# Self-limited thickness of an oxyhalide passivation layer

**Result.** A film of thickness $h$ grows at the rate $r_0e^{-h/\ell}$ and is removed at the constant rate $r_s$, with $0<r_s<r_0$. Starting from a bare surface at $t=0$, its thickness is

$$h(t)=\ell\ln\!\left[\frac{r_0}{r_s}+\left(1-\frac{r_0}{r_s}\right)e^{-r_st/\ell}\right].$$

It saturates at $h_\infty=\ell\ln(r_0/r_s)$, and the relaxation time is $\tau=\ell/r_s$.

**Conventions.** Both rates are film thickness per time. The growth rate on a bare surface is $r_0$, and $\ell$ is the thickness over which growth falls by a factor $e$. The parameters $r_0$, $r_s$ and $\ell$ are constant in time, and $\ln$ is the natural logarithm. Removal needs a film to act on, so $h$ cannot become negative. The abbreviation $R=r_0/r_s$ is used throughout.

## Problem 1: The steady thickness

Show that for $R>1$ the film has a single steady thickness $h_\infty=\ell\ln R$, that it moves towards this thickness from either side, and that a small deviation decays with the time constant $\tau=\ell/r_s$.

**Solution.** The balance of growth and removal is

$$\frac{dh}{dt}=F(h)=r_0e^{-h/\ell}-r_s .$$

Setting $F=0$ gives $e^{h/\ell}=R$, hence $h_\infty=\ell\ln R$, which is positive because $R>1$. The function $F$ decreases strictly with $h$, so this zero is the single one. A thinner film has $F>0$ and grows; a thicker film has $F<0$ and shrinks.

For a small deviation $\eta=h-h_\infty$, the first-order term of $F$ is needed:

$$F'(h_\infty)=-\frac{r_0}{\ell}e^{-h_\infty/\ell}=-\frac{r_s}{\ell},\qquad \frac{d\eta}{dt}=-\frac{\eta}{\tau}.$$

The growth rate $r_0$ has dropped out: it helps to set the final thickness, but not the time constant.

## Problem 2: The full time course

Show that a film of initial thickness $h_i$ obeys

$$e^{h(t)/\ell}=R+\left(e^{h_i/\ell}-R\right)e^{-t/\tau},$$

and that $h_i=0$ gives the stated result.

**Solution.** Let $u=e^{h/\ell}$. Then

$$\frac{du}{dt}=\frac{u}{\ell}\left(\frac{r_0}{u}-r_s\right)=\frac{r_0-r_su}{\ell}=\frac{R-u}{\tau}.$$

The nonlinear balance has become a linear equation. Its solution with $u(0)=e^{h_i/\ell}$ is the stated expression. For a bare start $u(0)=1$, so

$$u(t)=R+(1-R)e^{-t/\tau},\qquad h(t)=\ell\ln u(t).$$

This can also be written as $u=e^{-t/\tau}\cdot1+(1-e^{-t/\tau})R$, a weighted mean of $1$ and $R$. Hence $u\ge1$ and $h\ge0$ at all times, as the removal term requires.

The weighted mean also shows what $\tau$ measures. Since the logarithm is concave,

$$h(t)\ge h_\infty\left(1-e^{-t/\tau}\right).$$

The quantity that relaxes as a simple exponential is $e^{h/\ell}$; the thickness itself runs ahead of such a curve.

## Problem 3: Early growth, late growth and growth without removal

Show that for a bare start

- at early times $h=(r_0-r_s)t-\dfrac{r_0(r_0-r_s)}{2\ell}t^2+O(t^3)$;
- at late times $h_\infty-h\simeq\ell\,(1-1/R)\,e^{-t/\tau}$;
- for $r_s\to0$ at fixed $t$, $h\to\ell\ln(1+r_0t/\ell)$.

**Solution.** At $t=0$ the balance gives $h'=r_0-r_s$. Differentiating it once more gives

$$h''=-\frac{r_0}{\ell}e^{-h/\ell}h',\qquad h''(0)=-\frac{r_0(r_0-r_s)}{\ell},$$

and Taylor's formula yields the early form.

For late times, subtract the solution from its limit:

$$h_\infty-h=-\ell\ln\!\left[1-\left(1-\frac1R\right)e^{-t/\tau}\right].$$

As $t\to\infty$ the exponential tends to zero, and $-\ln(1-y)\simeq y$ gives the late form.

For weak removal, insert $e^{-r_st/\ell}=1-r_st/\ell+O(r_s^2)$ into $u$:

$$u=1+\left(\frac{r_0}{r_s}-1\right)\left(\frac{r_st}{\ell}+O(r_s^2)\right)\to1+\frac{r_0t}{\ell}.$$

This limiting thickness grows without bound. In this model the exponential fall of growth slows the film, and removal makes its thickness saturate.

## Problem 4: Time to come within a chosen distance of saturation

Show that a film from a bare start reaches the thickness $h_\infty-\delta$, with $0<\delta<h_\infty$, at

$$t_\delta=\tau\ln\frac{1-1/R}{1-e^{-\delta/\ell}} .$$

**Solution.** At the required thickness $u=Re^{-\delta/\ell}$. Problem 2 then gives

$$(R-1)e^{-t_\delta/\tau}=R\left(1-e^{-\delta/\ell}\right).$$

Dividing by $R$ and taking the logarithm gives the result. The condition $\delta<h_\infty$ means $e^{-\delta/\ell}>1/R$, so the argument of the logarithm exceeds 1 and $t_\delta$ is positive.

## Problem 5: Silicon consumed beneath the film

Let all silicon in the film come from the wall beneath it, and let the wall lose silicon solely by conversion into film. Let $f$ be the number of silicon atoms per volume of film divided by that per volume of crystal, constant throughout the film. Show that the wall recedes by

$$s(t)=f\left[h(t)+r_st\right]$$

from a bare start, and that its recession rate tends to $fr_s$.

**Solution.** The total thickness of film formed up to time $t$ is the integral of the growth rate. By the balance,

$$\int_0^t r_0e^{-h(t')/\ell}\,dt'=\int_0^t\left(\frac{dh}{dt'}+r_s\right)dt'=h(t)+r_st .$$

A film layer of thickness $dz$ contains the silicon of a crystal layer of thickness $f\,dz$, which proves the formula for $s$. Its derivative is $fr_0e^{-h/\ell}$, and this tends to $fr_s$ as $h\to h_\infty$.

A steady film thickness is therefore a balance of continuing growth and removal. The wall beneath continues to recede under these premises.

## Problem 6: A surface where removal wins

On a trench floor let the removal rate be $r_f>r_0$, with the same $r_0$ and $\ell$. Show that a bare floor stays bare, and that a film of initial thickness $h_i$ disappears after

$$t_c=\frac{\ell}{r_f}\ln\frac{e^{h_i/\ell}-r_0/r_f}{1-r_0/r_f}.$$

**Solution.** For every $h\ge0$ the growth rate is at most $r_0$, which is less than $r_f$. Any film shrinks, and a bare floor cannot build one up. While film remains, the linear equation of Problem 2 holds with $r_s$ replaced by $r_f$:

$$e^{h/\ell}=\frac{r_0}{r_f}+\left(e^{h_i/\ell}-\frac{r_0}{r_f}\right)e^{-r_ft/\ell}.$$

The film vanishes when the left side equals 1. Solving for $t$ gives $t_c$. Both numerator and denominator are positive because $r_0/r_f<1\le e^{h_i/\ell}$.

The condition $r_s<r_0<r_f$ thus gives a passivated sidewall and a bare floor in the same trench.

## Problem 7: SiO$_x$Cl$_y$ on silicon in Cl$_2$–O$_2$

A model silicon trench is etched in a Cl$_2$–O$_2$ plasma. An SiO$_x$Cl$_y$ film forms on its initially bare sidewall and follows the growth and removal laws above. The model parameters are:

| Quantity | Value | Status |
|---|---|---|
| Growth decay length $\ell$ | 0.8 nm | assumed |
| Bare-surface growth rate $r_0$ | 0.6 nm/s | assumed |
| Sidewall removal rate $r_s$ | 0.05 nm/s | assumed |
| Floor removal rate $r_f$ | 1.5 nm/s | assumed |
| Silicon density ratio $f$ | 0.4 | assumed |
| Etch time $t_p$ | 60 s | given |
| Chosen distance from saturation $\delta$ | 0.1 nm | given |

Find the saturated thickness and relaxation time, the film thickness and wall recession after the etch, the time to come within $\delta$ of saturation, and the time in which the floor would lose a film as thick as the saturated sidewall film. Then find the effect of doubling $r_0$ at fixed $\ell$ and $r_s$.

**Answer.** These are results of the model with its assumed parameters:

| Result | Value |
|---|---|
| Saturated thickness $h_\infty$ | 1.99 nm |
| Relaxation time $\tau$ | 16 s |
| Thickness at $t=\tau$ | 1.66 nm |
| Thickness at $t=t_p$ | 1.97 nm |
| Time $t_\delta$ | 32.9 s |
| Wall recession $s(t_p)$ | 1.99 nm |
| Floor clearing time $t_c$ | 1.58 s |

**Solution.** The rate ratio is $R=r_0/r_s=$ 12. Problem 1 gives $h_\infty=\ell\ln R=$ 1.99 nm and $\tau=\ell/r_s=$ 16 s.

At $t=\tau$ the formula of Problem 2 becomes $h(\tau)=\ell\ln[R+(1-R)/e]$. This is 83.4 % of saturation, compared with 63.2 % for a thickness that relaxed as a simple exponential. At the end of the etch $e^{-t_p/\tau}=$ 0.0235, and the same formula gives $h(t_p)=$ 1.97 nm.

The film thickness $h(t)$ runs ahead of the simple exponential $h_\infty(1-e^{-t/\tau})$, although both start from zero and approach the same $h_\infty$. Both are plotted against time over the etch, with $\ell=$ 0.8 nm, $r_0=$ 0.6 nm/s and $r_s=$ 0.05 nm/s held fixed.

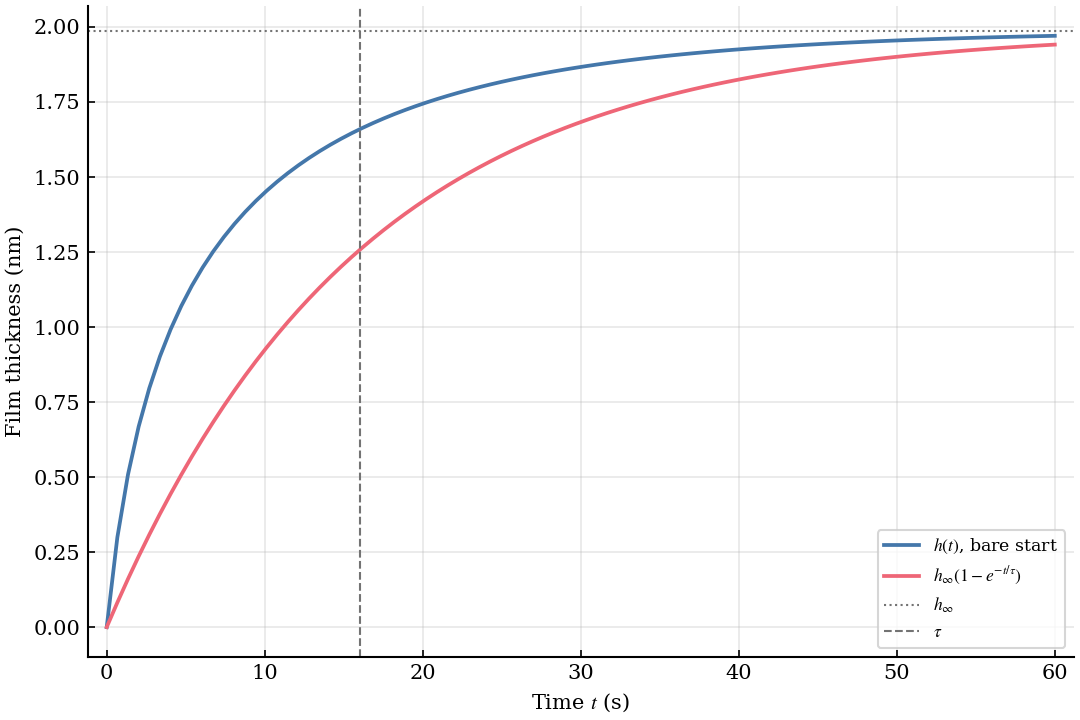

Problem 4 gives $t_\delta=$ 32.9 s. For the wall, Problem 5 adds the film still present to the film already removed, $r_st_p=$ 3 nm. Multiplication by $f$ gives $s(t_p)=$ 1.99 nm, and the recession rate tends to $fr_s=$ 0.0200 nm/s.

On the floor $r_f>r_0$, so Problem 6 applies. With $h_i=h_\infty$, and hence $e^{h_i/\ell}=R$, the clearing time is 1.58 s. Without regrowth it would be $h_\infty/r_f=$ 1.33 s; growth during removal accounts for the difference.

Doubling $r_0$ adds $\ell\ln2=$ 0.555 nm to the saturated sidewall film, which becomes 2.54 nm thick. The relaxation time stays at 16 s. The doubled growth rate, 1.20 nm/s, is still below $r_f$, so a bare floor remains bare in the model.